# Ten and eleven dimensions from an eight-by-eight grid

A real Clifford algebra has $p$ anticommuting generators with square $+1$ and $q$ with square $-1$. Of the $2^{p+q}$ ordered products of distinct generators (including the empty product, 1), $N_+$ square to $+1$ and $N_-$ to $-1$. No real isomorphism can change these two counts. The markers show which is larger.

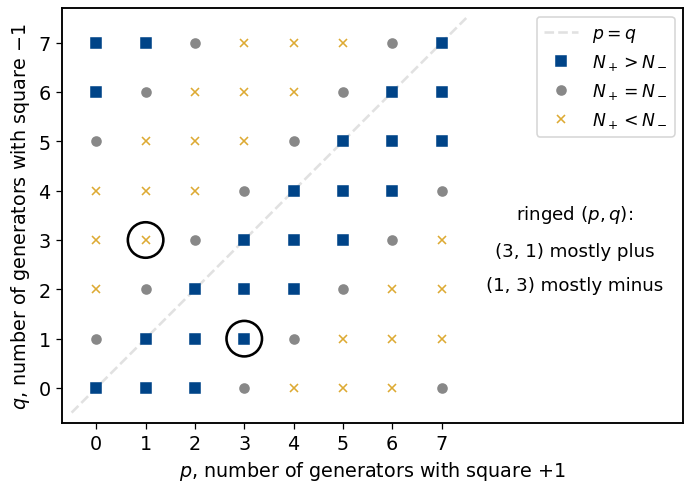

## Exercise

1. Find a rule by which a few markers determine all the others on the grid. Justify extending it beyond the edges.
2. Spacetimes with one time direction have signature $(D-1,1)$ or $(1,D-1)$. Predict both markers for $D=10$ and for $D=11$. In each case, decide whether the two real algebras are isomorphic.

## Solution

**1. The rule.** Move parallel to the dashed line: the marker never changes. It therefore depends only on $d=p-q$. Now go down the left edge and then right along the bottom, so that $d$ runs from $-7$ to $7$. The first seven markers return, in order, as the last seven, a shift of eight steps.

To extend this, note that a product of $k$ generators, $b$ of them negative, has square

$$(-1)^{k(k-1)/2}(-1)^b=\mathrm{Re}\left[(1-i)\,i^k\right](-1)^b .$$

Summing over all products, each positive generator contributes a factor $1+i$ and each negative one a factor $1-i$:

$$N_+-N_-=\mathrm{Re}\left[(1-i)(1+i)^p(1-i)^q\right]=2^{(p+q+1)/2}\cos\frac{(d-1)\pi}{4}.$$

Each generator turns the complex number by $45^\circ$, in a direction set by its square. Opposite turns cancel, which gives the constant diagonals; eight equal turns close the circle. The rule holds for all $p,q$.

**2. Eleven dimensions.** For $(10,1)$, $d=9$, equivalent to $1$: use the diagonal through $(1,0)$, which carries blue squares. For $(1,10)$, $d=-9$, equivalent to $-1$: use the diagonal through $(0,1)$, which carries grey discs. The counts differ, so the real algebras are not isomorphic.

**Ten dimensions.** Here $d=\pm8$, and both signatures take the marker of the dashed line itself. Since $p+q$ is also the same, the formula gives identical counts. Equal counts alone don't prove an isomorphism, but one can be built.

Let $\omega$ be the product of all ten generators. It anticommutes with each generator $e_\mu$, and $\omega^2=+1$ for either signature. The real elements $e'_\mu=e_\mu\omega$ then anticommute among themselves, and

$$(e_\mu\omega)^2=-e_\mu^2\,\omega^2=-e_\mu^2 .$$

Every square has changed sign. The product of all ten $e'_\mu$ is $\pm\omega$, so the old generators can be recovered and nothing is lost. The two real algebras are isomorphic.

The same construction works whenever $d$ is a multiple of 4. Try it on $(5,1)$ and $(1,5)$, whose markers agree, then compare the ringed pair: in four dimensions $\omega^2=-1$, and the construction fails.